\section{Critical coupling of a nanowire in a waveguide ring}

An NbN nanowire covers a short segment of a lithium niobate ring bonded to silicon, and one bus waveguide feeds the ring through a lossless coupler. If the wire is the only source of loss, the ring can deliver every resonant photon to it. With bend and scattering loss present, the same coupling condition still gives the best detection efficiency, but that efficiency is below 1.

\subsection{Model and conventions}

Field amplitudes are normalised so that their squared modulus is power. The coupler has the real self-coupling $r$ and the cross-coupling $it$, with $t^2=1-r^2$ and $0<r<1$. Light circulates in one direction, in one mode, without reflections. The round-trip field transmission is $a$, with $0<a<1$, and it includes every loss in the ring. On resonance the round-trip phase is a multiple of $2\pi$.

Let $c$ be the ring field just past the coupler. In the steady state
\begin{equation}
c=it\,s_{\mathrm{in}}+ra\,c,\qquad
s_{\mathrm{out}}=r\,s_{\mathrm{in}}+it\,a\,c .
\end{equation}
Solving the first equation for $c$ and inserting it in the second gives
\begin{equation}
c=\frac{it}{1-ra}\,s_{\mathrm{in}},\qquad
s_{\mathrm{out}}=\frac{r-a}{1-ra}\,s_{\mathrm{in}} .
\label{eq:fields}
\end{equation}
The fraction of the input power that is missing at the bus output is therefore
\begin{equation}
D=1-\left|\frac{s_{\mathrm{out}}}{s_{\mathrm{in}}}\right|^2
=\frac{(1-a^2)(1-r^2)}{(1-ra)^2}.
\label{eq:missing}
\end{equation}
Since $1-D=(r-a)^2/(1-ra)^2$, the output vanishes and $D=1$ when $r=a$. This is critical coupling.

The optics is linear, and the photon's spectrum is taken to be narrow compared with the resonance, so power fractions are also photon probabilities. Each photon absorbed in the wire is taken to give one count. Light lost elsewhere gives none, and dark counts are set to zero. The detection efficiency $\eta$ is then the fraction of the input power absorbed in the wire.

The example ring has a radius of 100 µm and a wire of length $\ell=$ 10 µm, centred opposite the coupler. The coupler is treated as a point. The power attenuation coefficients are assumed: $\alpha_w=$ 100 cm$^{-1}$ for absorption by the wire, and $\alpha_b=$ 0.5 cm$^{-1}$ for bend and scattering loss in the uncovered part. In the covered segment the wire is taken as the only loss. With the ring circumference $L$, define
\begin{equation}
x=\alpha_w\ell,\qquad y=\alpha_b(L-\ell),\qquad
w=e^{-x},\qquad p=e^{-y/2}.
\end{equation}
Here $w$ is the power transmission of the covered segment and $p$ that of each of the two bare arcs. One round trip passes both arcs and the wire, so
\begin{equation}
a^2=p^2w=e^{-(x+y)} .
\end{equation}
For the example, $x=$ 0.100, $y=$ 0.0309 and $a=$ 0.937.

\subsection{Wrong attempt: all missing light is counted}

\textbf{This attempt is wrong, and so is its answer.}

The photons that do not leave through the bus have been absorbed in the ring. The detector sits in the ring, so its efficiency is
\begin{equation}
\eta_{\mathrm{wrong}}=1-\left|\frac{s_{\mathrm{out}}}{s_{\mathrm{in}}}\right|^2
=\frac{(1-a^2)(1-r^2)}{(1-ra)^2}.
\label{eq:wrong}
\end{equation}
Choosing $r=a=$ 0.937 extinguishes the bus output. Hence $\eta_{\mathrm{wrong}}=1$, and every resonant photon is detected.

\subsection{The symptom}

Take the wire away and leave the coupler as it is. Then $w=1$, and the round-trip field transmission becomes $p$. With $r=$ 0.937, equation~\eqref{eq:wrong} now predicts an efficiency of 0.618. A ring without a detector would thus produce counts.

Retuning the coupler makes the contradiction complete. With $r=p$ the formula predicts an efficiency of 1 for the bare ring, although the true value is 0. A dark bus output therefore does not show that the wire has absorbed the light.

\subsection{The faulty line}

The fault is the first equality in equation~\eqref{eq:wrong}. Energy conservation equates the missing power to the \emph{sum} of all losses:
\begin{equation}
1-\left|\frac{s_{\mathrm{out}}}{s_{\mathrm{in}}}\right|^2
=\eta+\eta_b ,
\end{equation}
where $\eta_b$ is the fraction lost by bending and scattering. The attempt counts $\eta_b$ as detected photons. The algebra after that equality is correct, but it calculates $D$ instead of $\eta$.

\subsection{Mended derivation}

Follow the power once around the ring. From equation~\eqref{eq:fields}, the power just past the coupler, relative to the input, is
\begin{equation}
B=\left|\frac{c}{s_{\mathrm{in}}}\right|^2=\frac{1-r^2}{(1-ra)^2}.
\end{equation}
The first bare arc removes $B(1-p)$. The power $Bp$ reaches the wire, which absorbs $Bp(1-w)$. The second arc removes $Bpw(1-p)$. These three terms add up to $B(1-p^2w)=B(1-a^2)=D$, so all missing power is accounted for. The wire's share is
\begin{equation}
\eta=\frac{p(1-w)(1-r^2)}{(1-ra)^2}.
\label{eq:eta}
\end{equation}

Changing the coupler leaves $p$, $w$ and $a$ fixed, so the best $r$ follows from
\begin{equation}
\frac{\partial B}{\partial r}=\frac{2(a-r)}{(1-ra)^3}.
\end{equation}
The derivative is positive for $r<a$ and negative for $r>a$. The maximum is therefore at $r=a$, where $a$ contains the total loss. There $B=1/(1-a^2)$, and
\begin{equation}
\eta_{\max}=\frac{p(1-w)}{1-p^2w}
=\frac{\sinh(x/2)}{\sinh\bigl((x+y)/2\bigr)} .
\label{eq:best}
\end{equation}
The second form follows on dividing numerator and denominator by $e^{-(x+y)/2}$.

Two limits check the result. For $y=0$ all loss is in the wire, and $\eta_{\max}=1$ for any $x>0$, however short or weakly absorbing the wire is. For $x=0$ there is no wire, and $\eta_{\max}=0$, which removes the symptom.

When $x$ and $y$ both tend to zero at a fixed ratio, equation~\eqref{eq:best} tends to
\begin{equation}
\eta_{\max}\to\frac{x}{x+y}.
\end{equation}
In this limit the wire receives its share of the round-trip attenuation.

\subsection{Size of the error}

At $r=a$ the input power in the example is divided as follows.

\begin{center}
\begin{tabular}{lc}
\hline
Destination & Fraction of input \\
\hline
Bend and scattering loss before the wire & 0.125 \\
Absorption in the wire & 0.764 \\
Bend and scattering loss after the wire & 0.111 \\
Bus output & 0 \\
\hline
\end{tabular}
\end{center}

The correct efficiency is 0.764, whereas the wrong attempt gives 1. The attempt is too high by 23.6 percentage points, or by 31.0 percent of the correct value. These figures belong to the model with its assumed attenuation coefficients.

Both curves peak at $r=a$, but the missing fraction $D$ reaches 1 there while the efficiency $\eta$ reaches only 0.764. They are plotted against the self-coupling $r$ for the example ring, with $x=$ 0.100 and $y=$ 0.0309 held fixed. The gap between them is the fraction $\eta_b$ lost by bending and scattering, which the wrong attempt counts as detected photons.

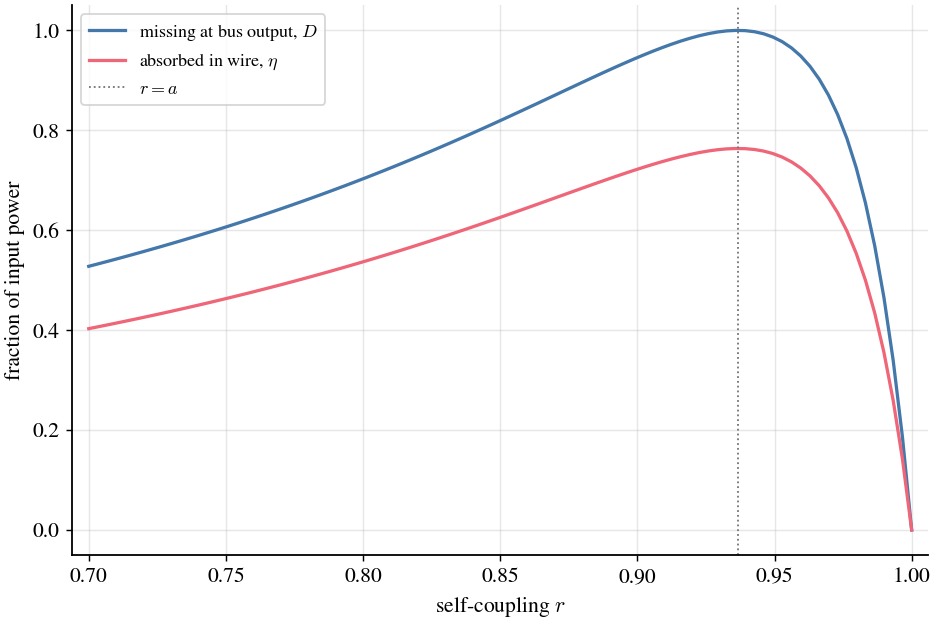

Matching the coupler to the wire alone does not repair the design. The choice $r=\sqrt{w}=$ 0.951 gives $\eta=$ 0.750, which is below the value at $r=a$. The total loss sets the coupler, and the wire's share of that loss sets the count.

A more strongly absorbing wire of the same length raises the efficiency if the coupler is readjusted to $r=a$, because at fixed $y>0$
\begin{equation}
\frac{\partial\eta_{\max}}{\partial x}
=\frac{\sinh(y/2)}{2\sinh^2\bigl((x+y)/2\bigr)}>0 .
\end{equation}
As $x\to\infty$, with the same readjustment, the efficiency approaches $e^{-y/2}=p$, which is 0.985 here. The remaining deficit is the loss in the first arc, which light must cross before it reaches the wire. Reducing $y$ at fixed $x$ also raises $\eta_{\max}$, since the denominator of equation~\eqref{eq:best} then decreases.